Dear colleague,

The first calculation in this letter is \textbf{wrong}: it inverts the square-root mass ratio that fixes the partial pressures in your effusion cell. I follow it to its answer, show you how it betrays itself, and then mend it.

Here are my premises. A solid AB of fixed composition and unit activity is the sole condensed phase in a cell at temperature $T$, in equilibrium with an ideal vapour of A and B$_2$. The vapour escapes into vacuum through an ideal orifice: thin-walled, much narrower than the mean free path, and too small to disturb the equilibrium. The effusion is steady and congruent, so atoms of A and B leave in equal numbers. For $\mathrm{AB(s)}\rightleftharpoons\mathrm{A(g)}+\frac12\mathrm{B_2(g)}$, with standard pressure $p_0$ and standard reaction Gibbs energy $\Delta G^\circ$,
\begin{equation}
K=\frac{p_{\mathrm A}}{p_0}\left(\frac{p_{\mathrm{B_2}}}{p_0}\right)^{1/2}=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:K}
\end{equation}
I abbreviate $r=(M_{\mathrm A}/M_{\mathrm{B_2}})^{1/2}$, where the $M_i$ are molar masses. For your CdS at 950 K, atomic masses of 112.41 amu for Cd and 32.06 amu for S give $r=$ 1.324. I assume $\Delta G^\circ=$ 150 kJ/mol at $p_0=$ 100 kPa, so the absolute pressures below belong to this model rather than to measured CdS.

\textbf{The wrong attempt.} Take the effusion rate per unit orifice area in the form
\begin{equation}
g_i=p_i\left(\frac{M_i}{2\pi RT}\right)^{1/2}.
\label{eq:g}
\end{equation}
Each formula unit supplies one A and half a B$_2$, so set
\begin{equation}
g_{\mathrm A}=2g_{\mathrm{B_2}}\qquad\mbox{(wrong)}.
\label{eq:bad}
\end{equation}
With a superscript w marking the results of this attempt,
\begin{equation}
p^{\mathrm w}_{\mathrm A}=\frac{2}{r}\,p^{\mathrm w}_{\mathrm{B_2}},\qquad
K=\frac{2}{r}\left(\frac{p^{\mathrm w}_{\mathrm{B_2}}}{p_0}\right)^{3/2}\qquad\mbox{(wrong)}.
\label{eq:badK}
\end{equation}
The wrong answer is 0.364 Pa of Cd and 0.241 Pa of S$_2$, in the ratio 1.51.

\textbf{The symptom.} Count the atoms that these pressures would send through the orifice. A species escapes in proportion to its number density times its mean speed, hence to $p_i/M_i^{1/2}$. The atomic ratio in the beam would be
\begin{equation}
\frac{N_{\mathrm A}}{N_{\mathrm B}}=\frac{p^{\mathrm w}_{\mathrm A}}{2r\,p^{\mathrm w}_{\mathrm{B_2}}}=\frac{1}{r^2}.
\end{equation}
That is 0.570 cadmium atoms per sulfur atom. Cadmium would accumulate in the cell, contrary to the premise of congruence. You can see the fault without numbers: Cd is heavier than S$_2$ and therefore slower, so it needs more than twice the S$_2$ pressure to keep pace, yet Eq.~(\ref{eq:badK}) gives it less.

\textbf{The faulty line.} It is Eq.~(\ref{eq:bad}). The rate $g_i$ in Eq.~(\ref{eq:g}) is a flux of \emph{mass}, whereas the stoichiometric factor 2 counts \emph{particles}. Equation~(\ref{eq:bad}) makes cadmium two thirds of the escaping mass, although it is 77.8\% of the mass of CdS. Both sides have the same units, so a dimensional check misses the slip.

\textbf{The mended derivation.} The molar flux $J_i$ is the concentration $p_i/RT$ times the Maxwell average of the velocity component $v$ normal to the orifice, with outgoing particles counted:
\begin{equation}
J_i=\frac{p_i}{RT}\left(\frac{M_i}{2\pi RT}\right)^{1/2}\int_0^\infty v\,e^{-M_iv^2/2RT}\,dv
=\frac{p_i}{(2\pi M_iRT)^{1/2}}.
\end{equation}
This confirms that $g_i=M_iJ_i$; the extra factor $M_i$ is what turned the square root over. Congruence requires $J_{\mathrm A}=2J_{\mathrm{B_2}}$, which with Eq.~(\ref{eq:K}) gives
\begin{equation}
p_{\mathrm A}=2\left(\frac{M_{\mathrm A}}{M_{\mathrm{B_2}}}\right)^{1/2}p_{\mathrm{B_2}},\qquad
K=2\left(\frac{M_{\mathrm A}}{M_{\mathrm{B_2}}}\right)^{1/2}\left(\frac{p_{\mathrm{B_2}}}{p_0}\right)^{3/2}.
\label{eq:good}
\end{equation}
Solving for the pressures,
\begin{equation}
p_{\mathrm{B_2}}=p_0\left(\frac{K}{2r}\right)^{2/3},\qquad
p_{\mathrm A}=p_0\,(2r)^{1/3}K^{2/3}.
\label{eq:p}
\end{equation}
The model now has 0.439 Pa of Cd and 0.166 Pa of S$_2$, in the ratio 2.65.

\textbf{The size of the error.} The slip replaces $r$ by $1/r$ in Eq.~(\ref{eq:p}), so at given $K$
\begin{equation}
\frac{p^{\mathrm w}_{\mathrm{B_2}}}{p_{\mathrm{B_2}}}=r^{4/3},\qquad
\frac{p^{\mathrm w}_{\mathrm A}}{p_{\mathrm A}}=r^{-2/3}.
\end{equation}
Whatever $\Delta G^\circ$ we assume, the S$_2$ pressure comes out 45.4\% too high and the Cd pressure 17.1\% too low.

The total pressure $P$ hides these errors. With $x=p_{\mathrm A}/p_{\mathrm{B_2}}$, Eq.~(\ref{eq:K}) gives $P=p_0K^{2/3}(1+x)x^{-2/3}$. This has its minimum at $x=2$, and the right and wrong values, $2r$ and $2/r$, lie on opposite sides of it. Their total pressures are in the ratio
\begin{equation}
\frac{P^{\mathrm w}}{P}=r^{1/3}\,\frac{r+2}{2r+1},
\end{equation}
which exceeds unity by 0.054\% for CdS. Check the partial pressures, therefore, rather than their sum.

The ratio $x$ runs along the horizontal axis of the figure, which shows the two partial pressures and their sum allowed by Eq.~(\ref{eq:K}) at 950 K and the assumed $\Delta G^\circ=$ 150 kJ/mol. Between the wrong value, 1.51, and the right one, 2.65, the Cd pressure rises by almost exactly as much as the S$_2$ pressure falls. The total passes through its shallow minimum and is close to 0.61 Pa at both marks.

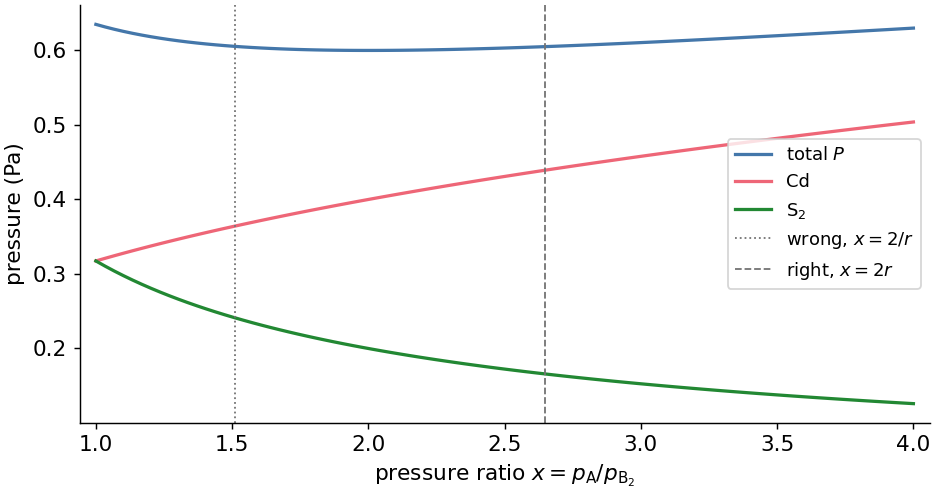

If you work backwards from a measured S$_2$ pressure, the slip multiplies your $K$ by $r^{-2}$, and $\Delta G^\circ$ comes out too high by $2RT\ln r=$ 4.43 kJ/mol at 950 K. If you start from the Cd pressure, then $K=(2r)^{-1/2}(p_{\mathrm A}/p_0)^{3/2}$; the slip multiplies it by $r$, and $\Delta G^\circ$ comes out too low by $RT\ln r=$ 2.22 kJ/mol. Neither factor depends on temperature, so the slope of $\ln K$ against $1/T$, and with it your van 't Hoff enthalpy, is unchanged. The whole error lands in your standard reaction entropy, which is too low by $2R\ln r=$ 4.67 J/(mol K) from the sulfur reading and too high by $R\ln r=$ 2.33 J/(mol K) from the cadmium reading.